# How does the barrier for a cap-shaped electrochemical nucleus scale, and where do its regimes end?

**Question**

I am plating a silver contact from a solution of Ag⁺ ions onto a flat conducting film of glassy carbon, at 300 K and an overpotential of 0.1 V. For a nucleus shaped like a spherical cap with contact angle $\theta$ I have

$$\Delta G^*=\frac{16\pi\gamma^3v^2}{3(ze\eta)^2}\,f(\theta),\qquad f(\theta)=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4},$$

with $v$ the volume per atom, and a critical radius of curvature $R^*=2\gamma v/(ze\eta)$ that does not contain $\theta$. Why does the angle drop out of the radius but not out of the barrier? How much of this follows from dimensions alone? What happens when each parameter becomes small or large, and where are the crossovers?

---

**Answer**

The angle multiplies the surface cost and the volume gain by the same factor $f$. A common factor cannot move the maximum of their difference, but it scales its height. The other limits follow from three ratios: driving energy to surface energy per atom, barrier to $k_BT$, and driving pressure to bulk modulus.

## Conventions and derivation

Take $e>0$, and let $\eta>0$ be the equilibrium potential of the flat bulk metal minus the applied potential. An atom that joins bulk metal then lowers the free energy by $\Delta\mu=ze\eta$. Let $\gamma$ be the tension between nucleus and electrolyte, isotropic and independent of size. The substrate is flat and rigid. With $\gamma_{se}$ for substrate–electrolyte and $\gamma_{sn}$ for substrate–nucleus, Young's law reads

$$\gamma\cos\theta=\gamma_{se}-\gamma_{sn}\equiv w .$$

All tensions are held fixed while $\eta$ varies.

A cap with radius of curvature $R$ has volume $\tfrac{4\pi}{3}R^3f$, curved area $2\pi R^2(1-\cos\theta)$ and base area $\pi R^2\sin^2\theta$. The base replaces substrate–electrolyte interface and so contributes $-\gamma\cos\theta$ per unit area. The surface cost is

$$\pi R^2\gamma\left[2(1-\cos\theta)-\sin^2\theta\cos\theta\right]=4\pi R^2\gamma f .$$

The work of formation is therefore

$$\Delta G(R)=f(\theta)\left[4\pi R^2\gamma-\frac{4\pi}{3}R^3\,\frac{\Delta\mu}{v}\right].$$

Setting the derivative to zero gives $R^*=2\gamma v/\Delta\mu$. Substitution gives $\Delta G^*=\tfrac{4\pi}{3}\gamma R^{*2}f$, which is your barrier. The critical nucleus contains

$$N^*=\frac{4\pi R^{*3}f}{3v}=\frac{32\pi\gamma^3v^2f}{3\,\Delta\mu^3}$$

atoms, so $\Delta G^*=N^*\Delta\mu/2$ and $\partial\Delta G^*/\partial\Delta\mu=-N^*$. The height $R^*(1-\cos\theta)$ and the base radius $R^*\sin\theta$ do depend on the angle.

## What dimensions alone give

In the continuum model, $v$ and $\Delta\mu$ enter through the energy density $g=\Delta\mu/v$. Use energy and length as base dimensions. Then $\gamma$ is energy/length² and $g$ is energy/length³.

For an energy $\gamma^ag^b$ we need $a+b=1$ and $2a+3b=0$, hence $a=3$, $b=-2$. For a length we need $a+b=0$ and $2a+3b=-1$, hence $a=1$, $b=-1$. So

$$\Delta G^*=\frac{\gamma^3}{g^2}\,\Phi(\theta),\qquad R^*=\frac{\gamma}{g}\,\Psi(\theta).$$

Dimensions fix all the powers. The derivation supplies $\Phi=16\pi f/3$ and $\Psi=2$. The valence has no scaling of its own: doubling $z$ acts like doubling $\eta$.

Three further quantities bring in new ratios. Counting atoms makes $v$ a separate parameter and gives $\Delta\mu/(\gamma v^{2/3})$. Temperature gives $\Delta G^*/k_BT$. A bulk modulus $K$ gives $g/K$.

## Numbers for the silver contact

The model uses an assumed tension $\gamma=$ 0.5 J/m², an assumed atomic volume $v=$ 0.017 nm³ and an assumed contact angle of 60°, with $z=$ 1. The results below belong to this model. The angle gives $f=$ 0.156 and $w=$ 0.250 J/m².

| $\eta$ (V) | $R^*$ (nm) | cap height (nm) | $N^*$ | $\Delta G^*$ (eV) | barrier with whole atoms (eV) |
|---|---|---|---|---|---|
| 0.05 | 2.12 | 1.06 | 368 | 9.198 | 9.198 |
| 0.1 | 1.06 | 0.531 | 46.0 | 2.300 | 2.300 |
| 0.2 | 0.531 | 0.265 | 5.75 | 0.5749 | 0.5745 |
| 0.4 | 0.265 | 0.133 | 0.719 | 0.1437 | 0.1374 |

The last column is derived in the section on overpotential.

## Contact angle: small, middle and large

**Small angle.** Expanding the cosines gives

$$f=\frac{3\theta^4}{16}\left(1-\frac{\theta^2}{3}+O(\theta^4)\right),\qquad \Delta G^*\simeq\frac{\pi\gamma^3v^2\theta^4}{(ze\eta)^2}\left(1-\frac{\theta^2}{3}\right).$$

The radius of curvature stays fixed while the cap flattens: its base radius falls as $\theta$ and its height as $\theta^2/2$. Volume therefore falls as $\theta^4$, and the barrier with it.

**Near a hemisphere.** With $\theta=\pi/2+\psi$,

$$f=\frac12+\frac{3\psi}{4}-\frac{3\psi^3}{8}+O(\psi^5).$$

**Near complete non-wetting.** The identity $f(\theta)+f(\pi-\theta)=1$ turns the small-angle series into

$$f=1-\frac{3\delta^4}{16}+O(\delta^6),\qquad \delta=\pi-\theta .$$

The substrate's help thus vanishes as the fourth power of $\delta$.

**Crossover.** The small-angle law $3\theta^4/16$ meets the non-wetting value 1 at $\theta=(16/3)^{1/4}$, which is 87.1°.

## Overpotential, atomic volume and tension at fixed angle

Now require whole atoms. As a model, keep the continuum surface cost and evaluate it at integer $N$:

$$\Delta G(N)=AN^{2/3}-N\Delta\mu,\qquad A=(36\pi f\gamma^3v^2)^{1/3}.$$

Dividing by $A$ gives $\Delta G(N)/A=N^{2/3}-\varepsilon N$ with $\varepsilon=\Delta\mu/A$, so the barrier in units of $A$ is a function of $\varepsilon$ alone. Increasing $\eta$ or $z$ raises $\varepsilon$; increasing $\gamma$ or $v$ lowers it. For continuous $N$ the maximum lies at $N^*=[2/(3\varepsilon)]^3$ and recovers

$$\Delta G^*=\frac{A}{3}\left(\frac{2}{3\varepsilon}\right)^2.$$

**Small $\varepsilon$ (small $\eta$, large $\gamma$ or large $v$).** The curvature at the maximum is $-\Delta\mu/(3N^*)$. The nearest integer is at most half an atom away, so to leading order the barrier drops by at most $\Delta\mu/(24N^*)$. Relative to $\Delta G^*$ this is

$$\frac{1}{12N^{*2}}=\frac{3^5\varepsilon^6}{4^4}.$$

The inverse-square law in $\eta$ thus has a first discreteness correction bounded by a term in $\eta^6$. At 0.1 V the bound is 3.94 × 10⁻⁵.

**Large $\varepsilon$ (large $\eta$, small $\gamma$ or small $v$).** Because $N^{2/3}$ is concave, each added atom costs less surface energy than the one before. If the step from one atom to two is downhill, all later steps are too. This happens for $\varepsilon>2^{2/3}-1$. The barrier is then the work of placing the first atom:

$$\Delta G^*_{\rm int}=A-ze\eta\qquad(2^{2/3}-1\le\varepsilon\le1),$$

and it is zero for $\varepsilon\ge1$. The inverse-square law has become a straight line that ends at a finite overpotential.

How does the barrier leave the inverse-square law as the overpotential grows? The continuum and whole-atom barriers are plotted against $\eta$ for the silver model, with $\gamma=$ 0.5 J/m², $v=$ 0.017 nm³, $\theta=$ 60° and $z=$ 1 held fixed. From the first mark on, the whole-atom barrier falls along a straight line and reaches zero at the second, where the continuum barrier is still positive.

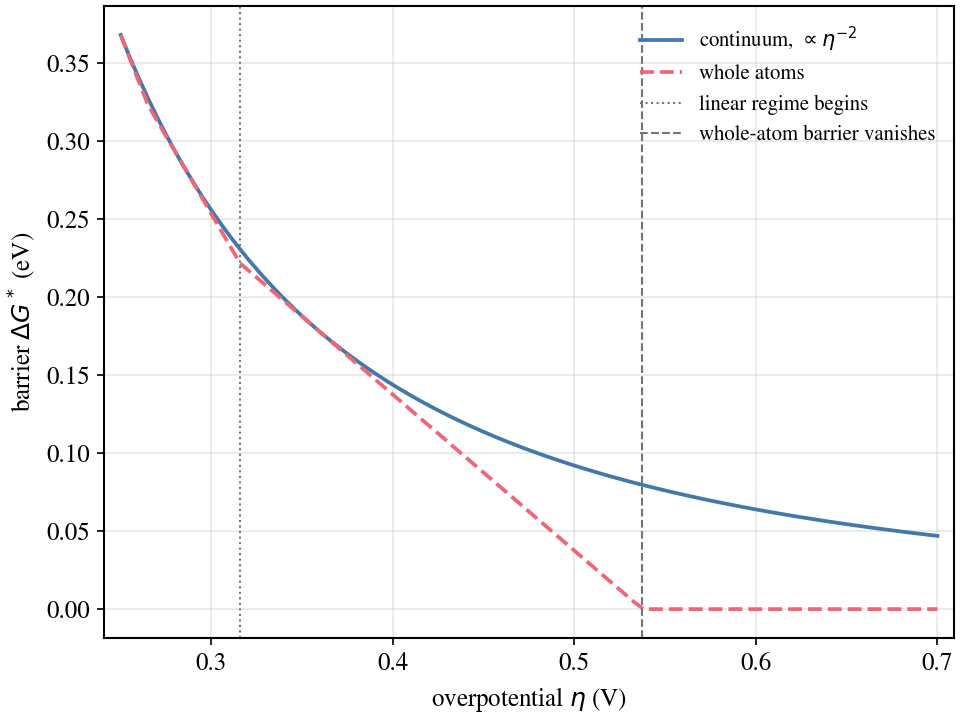

**Crossovers in $\eta$.** For the silver model, $A=$ 0.537 eV, and the marks come in this order:

- The cap height equals the atomic length $v^{1/3}$ at $\eta_h=2\gamma v^{2/3}(1-\cos\theta)/(ze)=$ 0.206 V.
- The linear regime begins at $\eta_L=(2^{2/3}-1)A/(ze)=$ 0.316 V.
- The continuum formula gives $N^*=1$ at $\eta_1=\tfrac23\,A/(ze)=$ 0.358 V.
- The whole-atom barrier vanishes at $\eta_0=A/(ze)=$ 0.537 V.

For small angles the first mark moves well ahead of the third, since

$$\frac{\eta_h}{\eta_1}\to\left(\frac{\theta^2}{2\pi}\right)^{1/3}.$$

A flat cap can thus be thinner than one atomic length while $N^*$ is still large. The whole-atom model counts atoms but does not resolve layers, so in that range its surface cost remains a model assumption.

**Crossovers in the other parameters.** Since $N^*\propto\gamma^3v^2f/(z\eta)^3$, the condition $N^*=1$ at 0.1 V is reached by changing one parameter at a time:

- tension, at fixed angle: $\gamma N^{*-1/3}=$ 0.140 J/m²;
- atomic volume: $vN^{*-1/2}=$ 0.00251 nm³;
- angle: the solution of $f(\theta_1)=f(\theta)/N^*$, which is 21.3°.

The small-angle series gives the last one as $\theta_1\simeq t(1+t^2/12)$ with $t=[16f(\theta)/(3N^*)]^{1/4}$.

## Tension at fixed substrate energies

The power $\gamma^3$ holds at fixed $\theta$. Suppose instead that an additive changes $\gamma$ while $w=\gamma_{se}-\gamma_{sn}$ stays put. The angle then moves as well. Inserting $\cos\theta=w/\gamma$ gives

$$\Delta G^*=\frac{4\pi v^2}{3(ze\eta)^2}\,(2\gamma+w)(\gamma-w)^2,\qquad |w|\le\gamma .$$

The local exponent is

$$n_\gamma=\frac{\partial\ln\Delta G^*}{\partial\ln\gamma}=\frac{6}{(2+\cos\theta)(1-\cos\theta)} .$$

It equals 3 at $\theta=\pi/2$ and at $\theta=\pi$. The denominator is $9/4-(\cos\theta+1/2)^2$, so the exponent has its minimum 8/3 at $\cos\theta=-1/2$. Towards complete wetting it diverges as $4/\theta^2+1+O(\theta^2)$. In the silver model $n_\gamma=$ 4.80: to first order, one percent more tension raises the barrier by that many percent.

For $w>0$ there are two limits.

**Close to complete wetting**, with $x=\gamma-w$ small,

$$\Delta G^*=\frac{4\pi v^2w\,x^2}{(ze\eta)^2}\left(1+\frac{2x}{3w}\right).$$

**For large tension**,

$$\Delta G^*=\frac{8\pi\gamma^3v^2}{3(ze\eta)^2}\left(1-\frac{3w}{2\gamma}+\frac{w^3}{2\gamma^3}\right).$$

The leading factor here is the barrier of a hemisphere. The first correction reaches unit size at $\gamma=5w/2$ in the wetting expansion and at $\gamma=3w/2$ in the large-tension expansion. The crossover lies between these marks, and the silver model, with $\gamma/w=$ 2, sits inside it.

## Temperature

Let the nucleation rate be $J=J_0\exp(-\Delta G^*/k_BT)$, with $J_0$ independent of $\eta$. At fixed tensions, volume and overpotential, the crossover temperature is $T_x=\Delta G^*/k_B$. For $T\gg T_x$ the exponential is $1-T_x/T+\dots$. For $T\ll T_x$ it vanishes faster than any power of $T$. The silver model at 0.1 V has $T_x/T=$ 89.0, so it lies on the low-temperature side.

There, a small increase $x$ in overpotential changes the exponent by

$$\frac{\Delta G^*}{k_BT}\left(\frac{2x}{\eta}-\frac{3x^2}{\eta^2}+\dots\right).$$

To first order, a tenfold rate needs

$$x_{10}=\frac{k_BT\ln 10}{zeN^*},$$

or 1.29 mV here. The second term reduces the gain in the exponent by the fraction $3x_{10}/(2\eta)=$ 0.0194.

The barrier can also reach $k_BT$ through $\eta$. Extending the inverse-square law would put this at 0.943 V. That lies above $\eta_0$, where the whole-atom barrier is already zero. The linear regime gives instead $\eta_0-k_BT/(ze)=$ 0.512 V.

## Stiffness of the metal

So far $v$ was constant. Now let the nucleus be compressed hydrostatically by its curvature, with $\gamma$ independent of strain and $v(p)=v(1-p/K)$, where $p$ is the pressure above that of the electrolyte. At the critical size the excess pressure is $P=2\gamma/R$. Equality of the electrochemical potentials requires

$$\int_0^P v(p)\,dp=ze\eta\quad\Rightarrow\quad P-\frac12\,\frac{P^2}{K}=g .$$

The atoms in the critical nucleus are in balance with the ions and the electrode, so the work is the surface cost minus $P$ times the volume. That is $4\pi R^2\gamma f-\tfrac{4\pi}{3}R^3fP=16\pi\gamma^3f/(3P^2)$. Write $\kappa=g/K=ze\eta/(vK)$. The root that tends to $g$ for large $K$ gives

$$\frac{\Delta G^*_K}{\Delta G^*}=\left(\frac{1+\sqrt{1-2\kappa}}{2}\right)^2=1-\kappa-\frac{\kappa^2}{4}+O(\kappa^3).$$

A stiff metal recovers the original barrier. A softer one has a lower barrier, because the pressure needed for balance is higher and the nucleus smaller. At $\kappa=1/2$ the ratio is 1/4, and beyond that the linear law $v(p)$ has no real solution.

For a cubic crystal, equal strains along the three axes give $K=(C_{11}+2C_{12})/3$. The compiled room-temperature values for silver, $C_{11}=$ 123.99 GPa and $C_{12}=$ 93.67 GPa (listed by D. N. Blaschke), give $K=$ 104 GPa. These constants are taken to describe the compression of the nucleus. With the assumed $v$, the correction at 0.1 V is $\kappa=$ 0.00908. It exceeds the discreteness bound at the same overpotential. The limit $\kappa=1/2$ corresponds to 5.51 V, above $\eta_0$, so in this model the first-atom regime is reached long before the compression limit.

## Summary of the scaling

| parameter varied | small side | large side |
|---|---|---|
| $\eta$ or $z$ | $\Delta G^*\propto(z\eta)^{-2}$ | $A-ze\eta$, then zero |
| $v$, fixed $\theta$ | $A-ze\eta$ with $A\propto v^{2/3}$, or zero | $\propto v^2$ |
| $\gamma$, fixed $\theta$ | $A-ze\eta$ with $A\propto\gamma$, or zero | $\propto\gamma^3$ |
| $\gamma$, fixed $w>0$, continuum | $\propto(\gamma-w)^2$ as $\gamma\to w$ | $\propto\gamma^3$, hemisphere |
| $\theta$, continuum | $\propto\theta^4$ | full-sphere value |
| $K$ | barrier ratio falls to 1/4 at $\kappa=1/2$ | ratio tends to $1-\kappa$ |

In the incompressible continuum model, $R^*=2\gamma v/(ze\eta)$ holds at every contact angle for fixed $\gamma$, $v$ and $z\eta$. The angle sets how much of the sphere has to be built, and with it the barrier.